# Temperature rise of a suspended beam heated by its etch reaction

## Model and conventions

I take a rectangular beam of length $L$, thickness $h$ and width $w$, with $0\le x\le L$ along it and $0\le z\le h$ through its thickness. A vapour etches the face $z=h$, which recedes at speed $R$. With $N$ atoms per unit volume, $NR$ atoms leave unit area in unit time. I define $H>0$ as the net heat left in the solid per removed atom, so the energy carried off by the products is already subtracted. The heat flux entering the beam is then

$$q=HNR. \tag{1}$$

My premises are these:

1. Heat flows by Fourier's law with a constant, isotropic conductivity $K$.
2. Both end sections are held at the temperature $T_0$ of the supports. I write $\theta=T-T_0$, so $\theta=0$ at $x=0$ and $x=L$.
3. The flux $q$ is the whole heat exchange at the etched face. The underside and the side walls are insulated.
4. $H$, $N$ and $R$ are uniform and independent of time and temperature.
5. The geometry is frozen: $h$ is the thickness at the moment considered, and the motion of the face does not enter the heat equation.

Nothing here varies across the width, so $\theta$ does not either. I define the thickness average

$$\bar\theta=\frac1h\int_0^h\theta\,dz$$

and call its largest steady value along the beam $\Delta T_{\max}$. I want this quantity, and also its relation to the temperature of the hottest point.

## Route 1: steady heat balance on a slice

Let $P(x)$ be the heat current through the section at $x$, counted positive towards increasing $x$. I integrate Fourier's law over the section. Since $K$ and $h$ do not depend on $x$, the derivative comes outside the integral:

$$P(x)=-Kw\int_0^h\frac{\partial\theta}{\partial x}\,dz=-Kwh\,\frac{d\bar\theta}{dx}. \tag{2}$$

In a steady state the energy stored in the slice between $x$ and $x+dx$ is constant. The slice receives $qw\,dx$ through the etched face and nothing through its other outer faces, so

$$P(x+dx)-P(x)=qw\,dx,\qquad P(x)=P(0)+qwx.$$

I insert this in (2) and integrate from the left support, where $\bar\theta=0$:

$$\bar\theta(x)=-\frac{1}{Kwh}\left[P(0)\,x+\frac{qwx^2}{2}\right].$$

The condition $\bar\theta(L)=0$ fixes $P(0)=-qwL/2$, and therefore $P(x)=qw\,(x-L/2)$. The current vanishes at midspan and points towards the nearer support on either side. Each support takes half of the total power $qwL$. The profile is

$$\bar\theta(x)=\frac{q}{2Kh}\,x\,(L-x). \tag{3}$$

The width has cancelled because both the heat input and the conducting area are proportional to it. The parabola peaks at $x=L/2$, where $x(L-x)=L^2/4$. With (1),

$$\boxed{\Delta T_{\max}=\frac{HNR\,L^2}{8Kh}} \tag{4}$$

## Route 2: adding up the heat pulses of the etch history

Now I use neither the slice balance nor the assumption of a steady state. I start the etch at $t=0$ with $\theta=0$, follow the heat released in each short interval as it decays, and add the contributions.

### Free decay

Let $C$ be the heat capacity per unit volume, taken as constant, and $D=K/C$. Heat already deposited evolves by

$$\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right),$$

with $\theta=0$ at the ends and $\partial\theta/\partial z=0$ on both faces. The eigenfunctions for these boundary conditions are $\sin(k_nx)\cos(p_mz)$, with

$$k_n=\frac{n\pi}{L},\qquad p_m=\frac{m\pi}{h},\qquad n\ge1,\quad m\ge0.$$

Substitution shows that each decays at the rate $\lambda_{nm}=D(k_n^2+p_m^2)$.

### One pulse

The atoms removed during $dt'$ leave the heat $q\,dt'$ per unit area just inside the etched face. This adds the temperature field $(q\,dt'/C)\,\delta(z-h)$, uniform along the beam, with the full weight of the delta function inside the solid. I expand its two factors.

Along the beam, the sine coefficient of a constant is $(2/L)\int_0^L\sin(k_nx)\,dx$, which is $4/(n\pi)$ for odd $n$ and zero for even $n$. Thus, for $0<x<L$,

$$1=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin(k_nx). \tag{5}$$

Through the thickness, the squared norm of $\cos(p_mz)$ is $h/\epsilon_m$, where $\epsilon_0=1$ and $\epsilon_m=2$ for $m\ge1$. Since $\cos(p_mh)=(-1)^m$,

$$\delta(z-h)=\frac1h\sum_{m\ge0}\epsilon_m(-1)^m\cos(p_mz).$$

When the pulse has reached the age $s$, each product of these terms has been multiplied by $e^{-\lambda_{nm}s}$.

### All pulses

At time $t$ the beam holds pulses of all ages from $0$ to $t$. The integral of $e^{-\lambda_{nm}s}$ over these ages is $(1-e^{-\lambda_{nm}t})/\lambda_{nm}$. Using $C\lambda_{nm}=K(k_n^2+p_m^2)$, I get

$$\theta=\frac{4q}{\pi Kh}\sum_{n\ \mathrm{odd}}\ \sum_{m\ge0}\frac{\epsilon_m(-1)^m\sin(k_nx)\cos(p_mz)}{n\,(k_n^2+p_m^2)}\left(1-e^{-\lambda_{nm}t}\right). \tag{6}$$

Averaging over $z$ removes every term with $m\ge1$. With $u=\pi x/L$, what remains is

$$\bar\theta=\frac{4qL^2}{\pi^3Kh}\sum_{n\ \mathrm{odd}}\frac{\sin nu}{n^3}\left(1-e^{-n^2t/\tau}\right),\qquad \tau=\frac{CL^2}{\pi^2K}. \tag{7}$$

As $t\to\infty$ the exponentials vanish and a steady state emerges. Its slope is proportional to $\sum_{n\ \mathrm{odd}}\cos(nu)/n^2$. Integrating (5) term by term from $u$ to $\pi/2$ gives

$$\sum_{n\ \mathrm{odd}}\frac{\cos nu}{n^2}=\frac{\pi}{4}\left(\frac{\pi}{2}-u\right).$$

The slope is therefore positive before midspan and negative after it, and the maximum lies at $u=\pi/2$. There I put $n=2j+1$, so that $\sin nu=(-1)^j$, and use Euler's sum $\sum_{j\ge0}(-1)^j/(2j+1)^3=\pi^3/32$:

$$\Delta T_{\max}=\frac{4qL^2}{\pi^3Kh}\cdot\frac{\pi^3}{32}=\frac{HNR\,L^2}{8Kh}.$$

This agrees with (4).

### Settling time

At midspan, (7) gives the fraction of the steady rise still missing at time $t$:

$$1-\frac{\bar\theta(L/2,t)}{\Delta T_{\max}}=\frac{32}{\pi^3}\sum_{j\ge0}\frac{(-1)^j\,e^{-(2j+1)^2t/\tau}}{(2j+1)^3}<\frac{32}{\pi^3}\,e^{-t/\tau}. \tag{8}$$

The inequality holds because the terms alternate in sign and decrease in size. The missing fraction is thus below a chosen tolerance $\eta<1$ from the time

$$t_\eta=\tau\ln\frac{32}{\pi^3\eta} \tag{9}$$

onwards.

### The hottest point

To recover the variation through the thickness, I return to (6) at $t\to\infty$. For each $m\ge1$ I collect the sum over $n$ as

$$f_m(x)=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\frac{\sin(k_nx)}{k_n^2+p_m^2}.$$

By (5), this function obeys $-f_m''+p_m^2f_m=1$, and it vanishes at both ends. Hence

$$f_m(x)=\frac{1}{p_m^2}\left[1-\frac{\cosh\left(p_m(x-L/2)\right)}{\cosh(p_mL/2)}\right],$$

and the steady field is

$$\theta(x,z)=\bar\theta(x)+\frac{2q}{Kh}\sum_{m\ge1}(-1)^m\cos(p_mz)\,f_m(x).$$

Every $f_m$ is non-negative and peaks at midspan, as $\bar\theta$ does. Every factor $(-1)^m\cos(p_mz)$ reaches its largest value, 1, at $z=h$. The hottest point is therefore the middle of the etched face, and its rise $\theta_{\mathrm{hot}}$ satisfies

$$\theta_{\mathrm{hot}}-\Delta T_{\max}=\frac{2qh}{\pi^2K}\sum_{m\ge1}\frac{1}{m^2}\left[1-\operatorname{sech}\frac{m\pi L}{2h}\right].$$

Each bracket lies between 0 and 1, and $\sum_{m\ge1}m^{-2}=\pi^2/6$. It follows that

$$0<\theta_{\mathrm{hot}}-\Delta T_{\max}<\frac{qh}{3K}=\frac{8h^2}{3L^2}\,\Delta T_{\max}. \tag{10}$$

## Numbers for a model silicon beam

I take a length of 100 µm and a thickness of 1 µm. For $K$ I use the compiled value for bulk silicon, 130 W/(m K) (Ioffe Institute), with the premise that it applies to the beam. The remaining parameters are assumed: $N$ = 5 × 10²² cm⁻³, $H$ = 10 eV, $R$ = 10 nm/s and $C$ = 1.6 J/(cm³ K). The results belong to this model. For the settling time I choose $\eta$ = 0.01.

| Quantity | Equation | Value |
|---|---|---|
| Heat flux $q$ | (1) | 801 W/m² |
| Temperature rise $\Delta T_{\max}$ | (4) | 0.00770 K |
| Time constant $\tau$ | (7) | 1.25 × 10⁻⁵ s |
| Settling time $t_\eta$ | (9) | 5.78 × 10⁻⁵ s |
| Upper bound on $\theta_{\mathrm{hot}}-\Delta T_{\max}$ | (10) | 2.05 × 10⁻⁶ K |
| The same bound as a fraction of $\Delta T_{\max}$ | (10) | 2.67 × 10⁻⁴ |

By (4), the rise at fixed flux scales as $L^2/h$: it quadruples when the length doubles, and doubles when the thickness halves. Solving (4) for the rate gives $R=8Kh\,\Delta T_{\max}/(HNL^2)$, so this model beam would reach a rise of 1 K at an etch rate of 1.30 µm/s.

## What each route assumes

**Both routes** rest on the five premises. Neither takes the temperature to be uniform through the thickness, so (4) holds for the thickness average at any ratio $h/L$. Slenderness enters when I read (4) as the rise of the hottest point, and (10) bounds the relative difference by $8h^2/(3L^2)$.

The thickness average $\Delta T_{\max}$ is compared in the figure with the rise $\theta_{\mathrm{hot}}$ of the hottest point and its upper bound from (10), as the thickness varies at fixed $L$ = 100 µm, $q$ = 801 W/m² and $K$ = 130 W/(m K). For a slender beam all three fall together as $1/h$, and at $h=L/10$ they still differ by only about 2.7%. As $h$ approaches $L$ they separate: the average keeps falling, while $\theta_{\mathrm{hot}}$ levels off and stays below the bound.

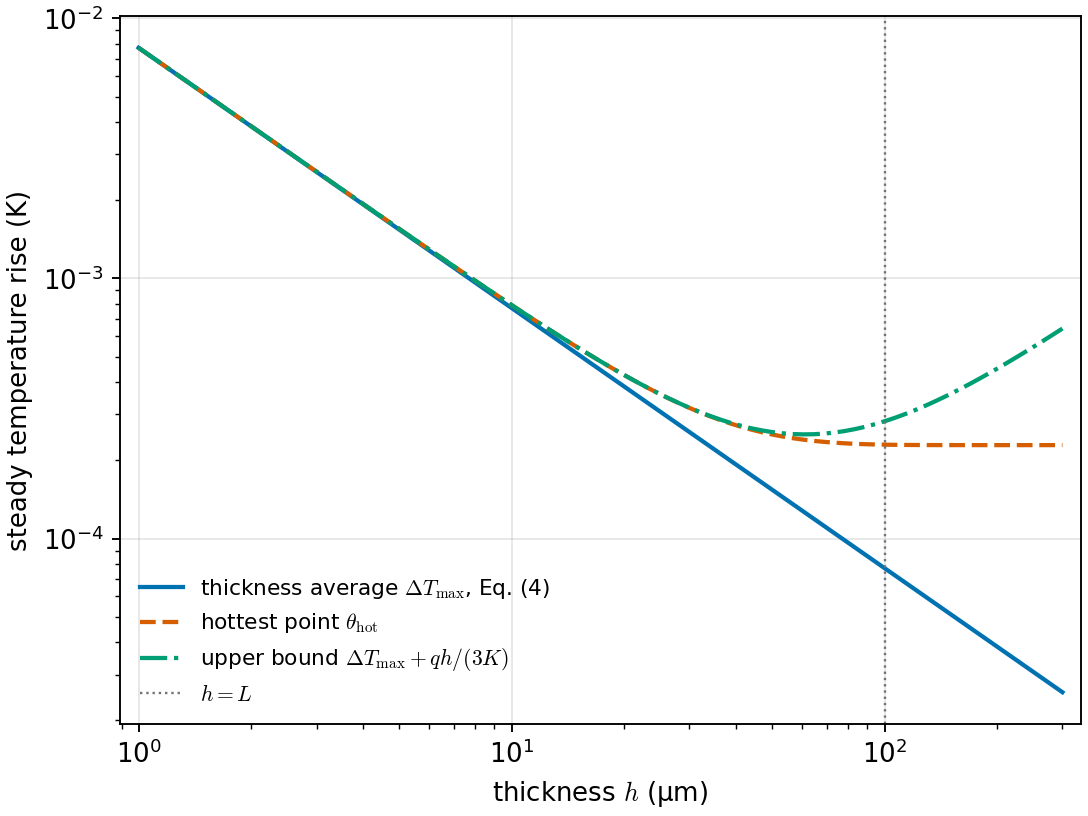

**Route 1** assumes in addition that a steady state has been reached. It needs no heat capacity and no initial condition. The source enters through the heat input per unit length, $qw$, at whatever depth that heat is deposited. If the top and bottom faces each etch at the rate $R$, this input is $2qw$ and the rise (4) doubles.

Route 1 also makes no use of superposition, so I can relax premise 1 within it. For a temperature-dependent conductivity I define

$$U(\theta)=\int_0^\theta K(T_0+\theta')\,d\theta'.$$

Then $K\,\partial\theta/\partial x=\partial U/\partial x$, and (2) becomes $P=-wh\,d\bar U/dx$, with the bar again denoting the thickness average. Since $U=0$ at both ends, the same steps give $\bar U(L/2)=qL^2/(8h)$. For constant $K$ this reduces to (4).

**Route 2** assumes a linear heat equation with constant $K$ and $C$, which lets me add the pulses, and it uses the completeness of the sine and cosine systems. It needs an initial condition, but it derives the approach to the steady state. The heat capacity sets $\tau$ and cancels from the final rise.

Route 2 applies premises 4 and 5 over the whole history, because all pulses are expanded in the same modes with the same weight. The left side of (8) is also the share of the steady midspan rise contributed by pulses older than $t$. A fraction greater than $1-\eta$ of that rise therefore comes from heat deposited within the last interval $t_\eta$. During that interval the face of the model beam recedes by $Rt_\eta$, which is a fraction 5.78 × 10⁻⁷ of its thickness.